# Plenum maldistribution in a centre-fed showerhead: limits and scaling

## Problem and premises

A showerhead has a plenum of height $b$ and radius $R$, closed at the rim and fed at the radius $r_0$. Between $r_0$ and $R$ its floor carries $n$ tubes per unit area, each of diameter $d$ and length $L$. The tubes discharge into a gap of height $H$ above a susceptor, and the gap is open at the rim. Find how unevenly the tubes are fed, derive the limiting regimes and locate the crossovers.

The solution rests on four premises.

1. The flow is steady, laminar, isothermal and incompressible, with density $\rho$, viscosity $\mu$ and no slip at the walls.
2. Each tube carries the Poiseuille flow $q=\pi d^4P/(128\mu L)$, where $P$ is the pressure difference across it.
3. The tubes are smeared into a uniformly permeable wall, and the flow is axisymmetric.
4. Plenum and gap are thin compared with the radial lengths over which the flow varies, and the velocity profile is developed at $r_0$.

Parts (b) to (e) also drop the inertia of the gas in the plenum and take the discharge pressure as uniform. Parts (f) and (g) lift these two restrictions in turn.

A bar denotes the area mean over the perforated annulus. The mean face velocity is $w=n\bar q$, and $x=r/R$. The spread $S$ and the end-to-end difference $D$ are

$$S=\frac{q_{\max}-q_{\min}}{\bar q},\qquad D=\frac{q(r_0)-q(R)}{\bar q}.$$

They coincide when $q$ falls monotonically outwards.

## (a) Which groups control the spread?

The ten quantities $b,R,r_0,n,d,L,H,\rho,\mu,w$ contain three dimensions, so the Buckingham theorem gives seven groups.

The floor passes a volume flow $\kappa P$ per unit area. Plane Poiseuille flow in the plenum carries $-C\,dp/dr$ per unit circumference, where $p$ is the plenum pressure. The two conductances define a length $\lambda$:

$$\kappa=\frac{\pi nd^4}{128\mu L},\qquad C=\frac{b^3}{12\mu},\qquad \lambda^2=\frac C\kappa=\frac{32Lb^3}{3\pi nd^4}.$$

Choose as four of the groups

$$k=\frac R\lambda,\qquad a=\frac{r_0}{R},\qquad \mathrm{Re}=\frac{\rho wb}{\mu},\qquad h=\left(\frac bH\right)^3.$$

The other three, $d/L$, $nb^2$ and $b/r_0$, do not appear separately in the scaled equations once premises 2 to 4 are imposed. For $\mathrm{Re}\to0$ and $h\to0$ the spread is therefore a function of $k$ and $a$. It is then independent of viscosity, density and throughput.

## (b) Find the plenum-to-hole pressure-drop ratio.

Suppose first that the withdrawal is uniform. The flow crossing the radius $r$ supplies all tubes beyond it, so the mean radial velocity is

$$U(r)=\frac{w\,(R^2-r^2)}{2rb}. \tag{1}$$

Integrating $-dp/dr=12\mu U/b^2$ from $r_0$ to $R$ gives

$$\Delta p_{\rm pl}=\frac{6\mu w}{b^3}\left[R^2\ln\frac R{r_0}-\frac{R^2-r_0^2}{2}\right].$$

The drop across a tube is $\Delta p_{\rm h}=w/\kappa$. The ratio $\varepsilon=\Delta p_{\rm pl}/\Delta p_{\rm h}$ is

$$\boxed{\varepsilon=\frac{3\pi nd^4}{64Lb^3}\left[R^2\ln\frac R{r_0}-\frac{R^2-r_0^2}{2}\right]=k^2f_1(a)} \tag{2}$$

with

$$f_1(x)=\frac12\left[\ln\frac1x-\frac{1-x^2}{2}\right].$$

At fixed $a$, the ratio scales as $nd^4R^2/(Lb^3)$.

## (c) Solve for arbitrary $k$ and bound the spread.

Let the withdrawal follow the local pressure. The volume balance $C\,r^{-1}\,d(r\,dP/dr)/dr=\kappa P$ and the closed rim give

$$\frac1x\,(xP')'=k^2P,\qquad P'(1)=0, \tag{3}$$

where primes denote $d/dx$. Measure $P$ in units of its rim value. The Wronskian relation $I_0K_1+I_1K_0=1/k$ for modified Bessel functions of argument $k$ fixes the solution:

$$P(x)=k\,[I_0(kx)K_1(k)+K_0(kx)I_1(k)].$$

Integrating (3) over the annulus gives $\bar P=-2aP'(a)/[k^2(1-a^2)]$. Since $P$ is positive, the first integral

$$-xP'(x)=k^2\int_x^1 tP(t)\,dt$$

shows that $P$ falls outwards. Hence $S=D=[P(a)-1]/\bar P$, or

$$S=\frac{(1-a^2)\,[P(a)-1]}{2a\,[K_1(ka)I_1(k)-I_1(ka)K_1(k)]}. \tag{4}$$

Because $P$ falls outwards, its mean beyond any radius is at most $\bar P$. The first integral then gives $-P'\le k^2\bar P\,(1-x^2)/(2x)$. Integration from $a$ to $1$ yields

$$S\le\varepsilon .$$

**Within these premises the ratio (2) is an upper bound on the spread at every $k$.**

## (d) Derive the limits in $k$.

**Small $k$.** Put $P=1+k^2f_1+k^4f_2+\dots$ in (3). Each function satisfies $(xf_j')'/x=f_{j-1}$, with $f_0=1$ and $f_j(1)=f_j'(1)=0$. The first is the $f_1$ of part (b), and the second is

$$f_2(x)=\frac{x^4+4x^2-5}{64}-\frac{1+2x^2}{16}\ln x .$$

The mean is $\bar P=1+k^2m+\dots$, where

$$m=\overline{f_1}=\frac{1+a^2}{8}+\frac{a^2\ln a}{2(1-a^2)}.$$

Dividing $P(a)-1$ by $\bar P$ gives

$$S=\varepsilon\,[1-ck^2+O(k^4)],\qquad c=m-\frac{f_2(a)}{f_1(a)}. \tag{5}$$

The pressure-drop ratio is thus the leading term of the spread.

**Large $k$.** For $k(1-a)\gg1$, the terms containing $K_1(k)$ and the rim value $1$ in (4) are exponentially small beside the others. What remains is

$$S\simeq\frac{k(1-a^2)}{2a}\,\frac{K_0(ka)}{K_1(ka)}. \tag{6}$$

This has two regimes, separated by $ka=r_0/\lambda\sim1$.

For $\lambda\ll r_0$, the large-argument expansions give $K_0(z)/K_1(z)=1-1/(2z)+\dots$, so

$$S\simeq\frac{R^2-r_0^2}{2r_0\lambda}\left(1-\frac{\lambda}{2r_0}\right). \tag{7}$$

The prefactor is the perforated area divided by $2\pi r_0\lambda$: the gas leaves through a ring of width $\lambda$ around the feed.

For $r_0\ll\lambda\ll R$, the small-argument forms give

$$S\simeq\frac{k^2}{2}\left[\ln\frac{2\lambda}{r_0}-\gamma\right],$$

where $\gamma$ is Euler's constant. Here $\lambda$ has replaced $R$ in the logarithm.

**Crossovers.** The two pressure drops are equal at $k_1$. The quadratic law (2) meets the leading, linear term of (7) at $k_2$:

$$k_1=\frac1{\sqrt{f_1(a)}},\qquad k_2=\frac{1-a^2}{2af_1(a)}.$$

The first marks the loss of uniformity, and the second marks the change of scaling from $k^2$ to $k$.

How far does the pressure-drop ratio remain a good estimate of the spread? The plot compares the full solution (4) with the quadratic law (2) and the linear term of (7) at $a=$ 0.133, the value for the injector of part (h). The spread follows $\varepsilon$ closely up to about $k_1=$ 1.15 and then bends towards the linear law; at $k_2=$ 4.83, where the two laws meet, both overestimate it by a factor of 1.7.

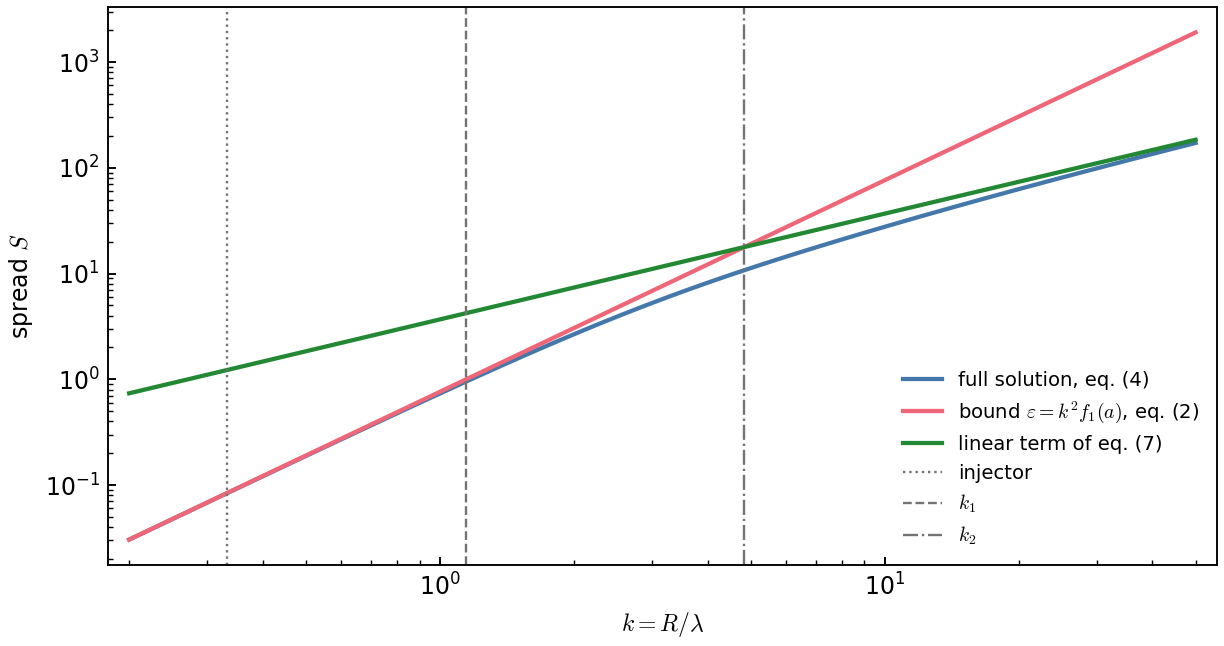

## (e) Derive the limits in the feed radius.

For a narrow feed, write (2) as

$$\varepsilon=\frac{k^2}{2}\left[\ln\frac1a-\frac12+\frac{a^2}{2}\right].$$

The last term is the correction to a logarithmic law. As $a\to0$, halving the feed radius adds $\tfrac12k^2\ln2$ to $\varepsilon$. In the same limit, the coefficient in (5) becomes $c\simeq3/\{16\,[2\ln(1/a)-1]\}$.

For a narrow annulus, put $\delta=1-a\ll1$ and expand the logarithm:

$$\varepsilon=\frac{(R-r_0)^2}{2\lambda^2}\left[1+\frac\delta3+O(\delta^2)\right].$$

The leading term depends on the flow path $R-r_0$ and contains no curvature.

Define the crossover by equality of the two relative corrections:

$$\frac{a^2/2}{\ln(1/a)-1/2}=\frac{1-a}{3}.$$

Its root is $a_\times=$ 0.403.

## (f) When does plenum inertia matter?

Take $k\ll1$ and nearly uniform withdrawal, so that (1) holds. Let $z$ run from the lid to the floor, with $\eta=z/b$. The thin-gap momentum equation for the radial and axial velocities $u$ and $v$ is

$$\rho\,(u\,\partial_ru+v\,\partial_zu)=-\frac{dp}{dr}+\mu\,\partial_z^2u .$$

**Small Re.** At zeroth order, $u=UF_\eta$ and $v=wF$, where $F=3\eta^2-2\eta^3$ and subscripts $\eta$ denote derivatives. The first corrections $u_1$ and $p_1$ obey

$$\frac{\mu}{b^2}\,\partial_\eta^2u_1=\frac{dp_1}{dr}+\rho\left[U\frac{dU}{dr}F_\eta^2+\frac{wU}{b}FF_{\eta\eta}\right].$$

The correction $u_1$ vanishes at both walls and carries no net flow. Multiply by $F_\eta$ and integrate across the plenum. Two integrations by parts remove the left side, because $F_{\eta\eta\eta}$ is constant. The remaining integrals are

$$\int_0^1F_\eta\,d\eta=1,\qquad\int_0^1F_\eta^3\,d\eta=\frac{54}{35},\qquad\int_0^1FF_\eta F_{\eta\eta}\,d\eta=-\frac{27}{35}.$$

Inserting (1) gives, to first order,

$$-\frac{dp}{dr}=\frac{12\mu U}{b^2}\left[1-\frac{9\,\mathrm{Re}}{140}\left(2+\frac1{x^2}\right)\right]. \tag{8}$$

The decelerating gas recovers pressure, which opposes the viscous drop. Integration from $r_0$ to $R$ gives

$$D=\varepsilon\left(1-\frac{\mathrm{Re}}{\mathrm{Re}_*}\right),\qquad\frac1{\mathrm{Re}_*}=\frac9{140}\left[1+\frac{(1-a^2)^2}{4a^2f_1(a)}\right]. \tag{9}$$

**Crossovers.** The correction in (8) is largest at the feed, where it equals the leading term at

$$\mathrm{Re}_1=\frac{140\,a^2}{9\,(1+2a^2)}.$$

The expansion requires $\mathrm{Re}\ll\mathrm{Re}_1$. Laminar flow alone is therefore not sufficient for (2), and for a narrow feed the permitted Reynolds number shrinks as $a^2$. The value $\mathrm{Re}_*$ exceeds $\mathrm{Re}_1$, since $1/\mathrm{Re}_*$ is a weighted mean of the local coefficient. It is the extrapolated scale at which recovery balances friction over the whole radius.

**Large Re.** Drop viscosity and the no-slip condition in the plenum, and add the premise of attached plug flow, $u=U(r)$. Then $p+\rho U^2/2$ is constant, and

$$D=-\frac{\rho U(r_0)^2}{2\Delta p_{\rm h}}=-\frac{k^2\,\mathrm{Re}\,(1-a^2)^2}{96\,a^2},$$

provided $|D|\ll1$. The rim now receives more gas than the centre. The imbalance grows in proportion to the throughput and scales as $b^{-2}$.

## (g) When does the close-coupled gap matter?

Take creeping flow in both plenum and gap, with $k^2(1+h)\ll1$. The gap carries the volume flow $\pi w(r^2-r_0^2)$ outwards. Integrating as in part (b), its pressure exceeds the rim value by $k^2h\,G(x)\,\Delta p_{\rm h}$, where

$$G(x)=\frac{1-x^2}{4}+\frac{a^2}{2}\ln x .$$

This back pressure is subtracted from the plenum pressure:

$$\frac{q(x)-q(1)}{\bar q}=k^2[f_1(x)-hG(x)],\qquad D=\varepsilon\left(1-\frac h{h_*}\right),\qquad h_*=\frac{f_1(a)}{G(a)}. \tag{10}$$

For $h\ll h_*$, the gap lowers $D$ by the fraction $h/h_*$. For $h\gg h_*$, the gap controls the distribution: $D\simeq-k^2hG(a)$, which is independent of $b$, with relative correction $-h_*/h$.

At the crossover $h=h_*$ the two ends receive equal flows, but the spread does not vanish. Differentiating (10) locates a minimum of $q$ at

$$x_{\rm m}^2=\frac{1+ha^2}{1+h}.$$

## (h) Evaluate the close-coupled injector.

The given dimensions are $d=$ 0.6 mm and $b=$ 5 mm. The following are assumed parameters of a model injector, and all results below are the model's:

- Plenum: $R=$ 150 mm and $r_0=$ 20 mm.
- Tubes: $L=$ 10 mm and $n=$ 16 cm⁻².
- Gap: $H=$ 10 mm.
- Gas: $\rho=$ 0.01 kg/m³ and $\mu=$ 10⁻⁵ Pa s, at a mass flow of 5 × 10⁻⁶ kg/s.

These give $w=$ 7.20 mm/s, $\lambda=$ 452 mm, $f_1(a)=$ 0.762 and $c=$ 0.0389. The pressure drops are $\Delta p_{\rm pl}=$ 0.119 Pa and $\Delta p_{\rm h}=$ 1.42 Pa. Their ratio is **$\varepsilon=$ 8.38 %**, and (4) gives $S=$ 8.34 %.

| Group | Value | Crossovers |
|---|---|---|
| $k$ | 0.332 | $k_1=$ 1.15, $k_2=$ 4.83 |
| $a$ | 0.133 | $a_\times=$ 0.403 |
| $\mathrm{Re}$ | 0.0360 | $\mathrm{Re}_1=$ 0.267, $\mathrm{Re}_*=$ 0.827 |
| $h$ | 0.125 | $h_*=$ 3.35 |

The injector lies on the small side of each crossover. Changing one quantity at a time, it reaches $k_1$ with tubes of diameter 1.12 mm and $\mathrm{Re}_1$ at a mass flow of 3.71 × 10⁻⁵ kg/s. It reaches $h_*$ at a gap of 3.34 mm, where (10) leaves a spread of 0.588 times $\varepsilon$.

At this value of $a$, the approximations in $k$ compare as follows.

| $k$ | $\varepsilon$, eq. (2) | Small $k$, eq. (5) | $S$, eq. (4) | Large $k$, eq. (6) |
|---|---|---|---|---|
| 1 | 0.762 | 0.732 | 0.734 | – |
| 3 | 6.86 | 4.46 | 5.27 | 5.64 |
| 10 | 76.2 | – | 27.7 | 27.7 |
| 20 | 305 | – | 62.7 | 62.7 |

For the injector itself, add the three first-order corrections and drop products of small parameters:

$$D\simeq\varepsilon\left[1-ck^2-\frac{\mathrm{Re}}{\mathrm{Re}_*}-\frac h{h_*}\right].$$

The corrections are, in that order, 0.428 %, 4.35 % and 3.73 % of $\varepsilon$. The innermost tubes thus deliver more than the outermost by **7.7 %** of the mean flow.

By the bound of part (c), making $\varepsilon$ equal to a target of 2 % keeps the plenum's viscous spread within that target. By (2), any one of three changes achieves this: $d=$ 0.419 mm, $L=$ 41.9 mm or $b=$ 8.06 mm. At fixed mass flow, the first two leave $\mathrm{Re}$ and $h$ unchanged, while the third raises $\mathrm{Re}$ in proportion to $b$ and $h$ in proportion to $b^3$.